\section*{Ring-current susceptibility of a Hückel monocycle}

\textbf{Problem.} A planar monocycle has $N=4n+2$ equivalent centres, with $n\ge 1$, and carries $N$ $\pi$ electrons. It encloses the area $S$ and lies in a uniform magnetic field. Find its $\pi$ energy as a function of the flux and the susceptibility normal to its plane. Evaluate the result for a model of [18]annulene.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The basis is one orthonormal $\pi$ orbital per centre. Every centre has the Coulomb integral $\alpha$. Neighbours are coupled by the same resonance integral $\beta<0$, and all other couplings are zero.
\item The electrons are independent and occupy the lowest levels in pairs. The spin Zeeman energies of the two electrons in a filled level cancel.
\item The elementary charge is $e>0$, so an electron has charge $-e$. The flux unit is $\Phi_0=h/e$.
\item The centres are numbered $j=0,1,\dots,N-1$ counterclockwise about the unit normal $\mathbf n$, and $j=N$ denotes $j=0$. With $B=\mathbf B\cdot\mathbf n$, the flux is $\Phi=BS$. We write $f=\Phi/\Phi_0$.
\item The field enters through London's phase factors alone: $\alpha$ and $|\beta|$ keep their zero-field values. With $\mathbf A$ the vector potential,
\begin{equation}
H_{j+1,j}=\beta e^{-i\theta_j},\qquad H_{j,j+1}=\beta e^{i\theta_j},\qquad
\theta_j=\frac{e}{\hbar}\int_{\mathbf R_j}^{\mathbf R_{j+1}}\mathbf A\cdot d\mathbf r ,
\label{phases}
\end{equation}
where the integral runs along the bond.
\item $\mathbf B$ is the applied field, $\mathbf B=\mu_0\mathbf H$; the field produced by the ring itself is left out. The susceptibility per molecule is $\chi=dm/dH=\mu_0\,dm/dB$ at $B=0$, where $m$ is the moment along $\mathbf n$. In SI units $\chi$ is a volume.
\end{enumerate}

\subsection*{(a) Levels in the field}

The bonds form a closed path around the area $S$. By Stokes' theorem the phases add up to
\begin{equation}
\sum_{j=0}^{N-1}\theta_j=\frac{e}{\hbar}\oint\mathbf A\cdot d\mathbf r=\frac{e\Phi}{\hbar}=2\pi f .
\label{sumphase}
\end{equation}
The individual phases depend on the gauge and on the shape of the ring. They can be made equal. Let
\begin{equation}
\bar\theta=\frac{2\pi f}{N},\qquad
\lambda_j=\sum_{l=0}^{j-1}\theta_l-j\bar\theta,\qquad
c_j=e^{-i\lambda_j}d_j .
\end{equation}
Here $\lambda_0=0$, and (\ref{sumphase}) gives $\lambda_N=2\pi f-N\bar\theta=0$. The transformation is therefore single-valued around the ring. It is diagonal and unitary, so it leaves the eigenvalues unchanged.

The eigenvalue equation for the coefficients $c_j$ is
\begin{equation}
\alpha c_j+\beta e^{-i\theta_{j-1}}c_{j-1}+\beta e^{i\theta_j}c_{j+1}=\varepsilon c_j .
\end{equation}
Multiply it by $e^{i\lambda_j}$ and use $\lambda_{j+1}-\lambda_j=\theta_j-\bar\theta$. The phase of the second term becomes $-\theta_{j-1}+(\theta_{j-1}-\bar\theta)=-\bar\theta$. That of the third becomes $\theta_j-(\theta_j-\bar\theta)=\bar\theta$. Hence
\begin{equation}
\alpha d_j+\beta e^{-i\bar\theta}d_{j-1}+\beta e^{i\bar\theta}d_{j+1}=\varepsilon d_j .
\label{uniform}
\end{equation}
The coefficients are now the same at every centre. Insert $d_j=N^{-1/2}e^{2\pi i kj/N}$. The condition $d_N=d_0$ requires an integer $k$, and $N$ consecutive values of $k$ give $N$ orthonormal vectors, hence the whole spectrum. Equation (\ref{uniform}) yields
\begin{equation}
\varepsilon_k=\alpha+\beta\left[e^{-i(\bar\theta+2\pi k/N)}+e^{i(\bar\theta+2\pi k/N)}\right]
=\alpha+\beta x_k,\qquad
x_k=2\cos\frac{2\pi(k+f)}{N}.
\label{levels}
\end{equation}

\subsection*{(b) Occupied levels}

Take $|f|<1/2$ and let $k$ run from $-n$ to $3n+1$, which is $4n+2=N$ values.

For $-n\le k\le n$ we have $|k+f|<n+\tfrac12=N/4$. The angle in (\ref{levels}) then lies strictly between $-\pi/2$ and $\pi/2$, so $x_k>0$.

For $n+1\le k\le 3n+1$ we have $N/4<k+f<3N/4$. The angle lies strictly between $\pi/2$ and $3\pi/2$, so $x_k<0$.

Since $\beta<0$, the first group lies below $\alpha$ and the second above it. The first group has $2n+1=N/2$ levels, which hold the $N$ electrons in pairs. The ground configuration is thus a closed shell with $k=-n,\dots,n$ throughout $|f|<1/2$.

\subsection*{(c) Total $\pi$ energy}

Measured from $N\alpha$, the energy is
\begin{equation}
E=2\sum_{k=-n}^{n}\beta x_k=4\beta\sum_{k=-n}^{n}\cos[a(k+f)],\qquad a=\frac{2\pi}{N}.
\label{esum}
\end{equation}
To evaluate the sum, multiply each term by $2\sin(a/2)$:
\begin{equation}
2\sin\frac a2\,\cos[a(k+f)]
=\sin\!\left[a\left(k+f+\tfrac12\right)\right]-\sin\!\left[a\left(k+f-\tfrac12\right)\right].
\end{equation}
On summation over $k$ the intermediate terms cancel, and the two end terms remain:
\begin{align}
2\sin\frac a2\sum_{k=-n}^{n}\cos[a(k+f)]
&=\sin\!\left[a\left(n+\tfrac12+f\right)\right]+\sin\!\left[a\left(n+\tfrac12-f\right)\right]\nonumber\\
&=2\sin\!\left[a\left(n+\tfrac12\right)\right]\cos(af).
\end{align}
Because $n+\tfrac12=N/4$, the first factor is $\sin(\pi/2)=1$. Division by $2\sin(a/2)=2\sin(\pi/N)$ and insertion in (\ref{esum}) give
\begin{equation}
E(\Phi)=4\beta\,\mathrm{cosec}\frac{\pi}{N}\,\cos\frac{2\pi\Phi}{N\Phi_0},
\qquad |\Phi|<\tfrac12\Phi_0 .
\label{energy}
\end{equation}
With $\beta<0$ the energy has its minimum at $\Phi=0$: the field raises it.

How does the rise in energy with the flux depend on the size of the ring? The plot shows $E(\Phi)-E(0)$ from (\ref{energy}), in units of $|\beta|$, for $N=6$, 10 and 18. At the same nonzero flux, the larger ring has the smaller rise.

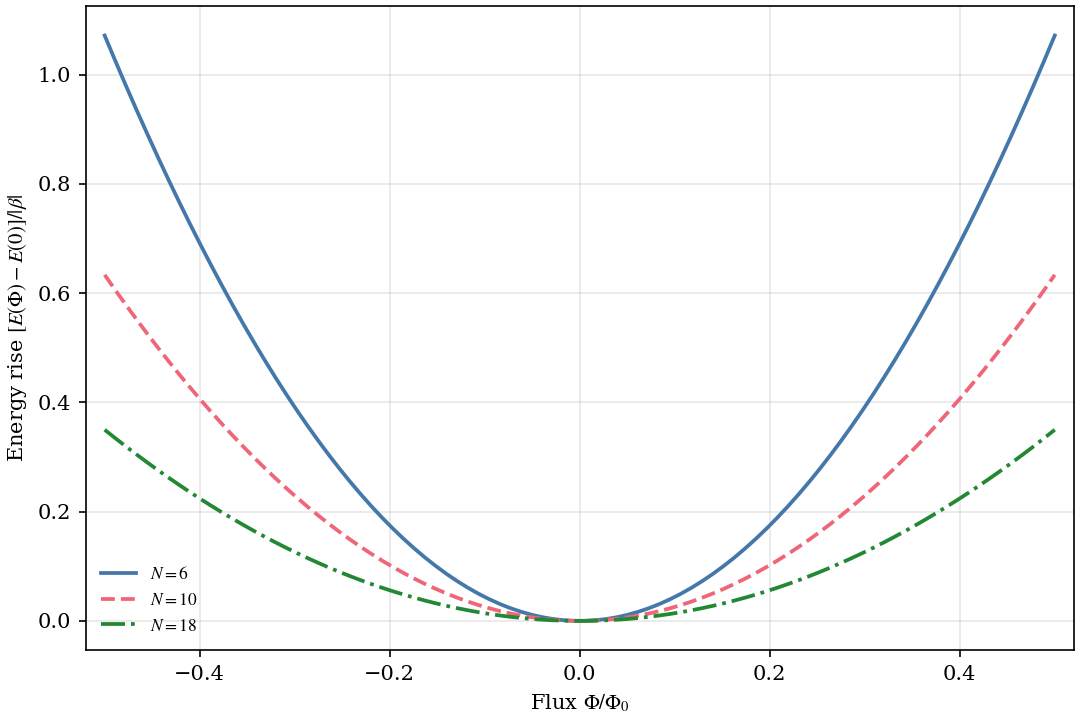

\subsection*{(d) Moment and susceptibility}

Insert $\Phi=BS$ and $2\pi/\Phi_0=e/\hbar$ in (\ref{energy}):
\begin{equation}
E(B)=4\beta\,\mathrm{cosec}\frac{\pi}{N}\,\cos\frac{eSB}{N\hbar}.
\end{equation}
The moment along the normal is
\begin{equation}
m=-\frac{dE}{dB}=4\beta\,\frac{eS}{N\hbar}\,\mathrm{cosec}\frac{\pi}{N}\,\sin\frac{eSB}{N\hbar}.
\label{moment}
\end{equation}
Differentiate once more, set $B=0$ and multiply by $\mu_0$:
\begin{equation}
\boxed{\;\chi=\mu_0\left.\frac{dm}{dB}\right|_{B=0}
=-4\mu_0|\beta|\left(\frac{eS}{N\hbar}\right)^{2}\mathrm{cosec}\frac{\pi}{N}\;}
\label{chi}
\end{equation}
The sign is negative, so the ring is diamagnetic. As for the units, $|\beta|(eS/\hbar)^2$ is an energy divided by the square of a magnetic field, and multiplication by $\mu_0$ turns this into a volume.

A planar loop with current $I$, counted positive counterclockwise about $\mathbf n$, has the moment $m=IS$. The loop current equivalent to (\ref{moment}) is therefore
\begin{equation}
I=\frac mS=4\beta\,\frac{e}{N\hbar}\,\mathrm{cosec}\frac{\pi}{N}\,\sin\frac{eSB}{N\hbar}.
\label{current}
\end{equation}
For $0<\Phi<\Phi_0/2$ the angle in the sine lies between $0$ and $\pi/N$. Hence $I<0$, and the current runs clockwise about $\mathbf n$.

\subsection*{(e) Random orientation}

The energy depends on the field through $\mathbf B\cdot\mathbf n$ alone. The moment $-\nabla_{\mathbf B}E$ is then parallel to $\mathbf n$, and to first order in the field it equals $\chi(\mathbf B\cdot\mathbf n)\mathbf n/\mu_0$. If $\vartheta$ is the angle between $\mathbf n$ and $\mathbf B$, the moment along the field is proportional to $\cos^2\vartheta$. For normals distributed evenly over all directions,
\begin{equation}
\langle\cos^2\vartheta\rangle=\frac12\int_0^{\pi}\cos^2\vartheta\,\sin\vartheta\,d\vartheta=\frac13,
\qquad \bar\chi=\frac{\chi}{3}.
\label{mean}
\end{equation}

\subsection*{(f) Illustration: a model of [18]annulene}

The model ring has $N=18$ centres, thus $n=4$, and meets the premises above. Its resonance integral is assumed to be $\beta=-2.5$ eV. Its outline is assumed to be that of seven regular hexagons, one in the centre and six around it, with an assumed edge $d=1.4$ Å.

Each outer hexagon shares one edge with the central hexagon and one with each of its two neighbours. Three edges remain on the outline, so the outline has $6\times3=18$ edges, as required. The enclosed area is that of the seven hexagons:
\begin{equation}
S=7\times\frac{3\sqrt3}{2}\,d^2=\frac{21\sqrt3}{2}\,d^2 .
\end{equation}
This gives $S=$ 35.6 Å$^2$. The remaining factor is $\mathrm{cosec}(\pi/18)=$ 5.76. Equation (\ref{chi}) becomes
\begin{equation}
\chi=-4\mu_0|\beta|\left(\frac{eS}{18\hbar}\right)^2\mathrm{cosec}\frac{\pi}{18},
\end{equation}
with the value $\chi=$ −0.0105 Å$^3$ per molecule.

For one mole of non-interacting model rings whose normals are all parallel to the field, multiplication by the Avogadro constant gives −6.32 mm$^3$/mol. For random orientation, (\ref{mean}) gives −2.11 mm$^3$/mol.

In a field of 10 T along the normal, the flux is 0.0862 \% of $\Phi_0$, which satisfies the condition $|\Phi|<\Phi_0/2$. Equation (\ref{current}) then gives the ring current $I=$ −234 nA. These values belong to the model ring with its assumed $\beta$, $d$ and outline.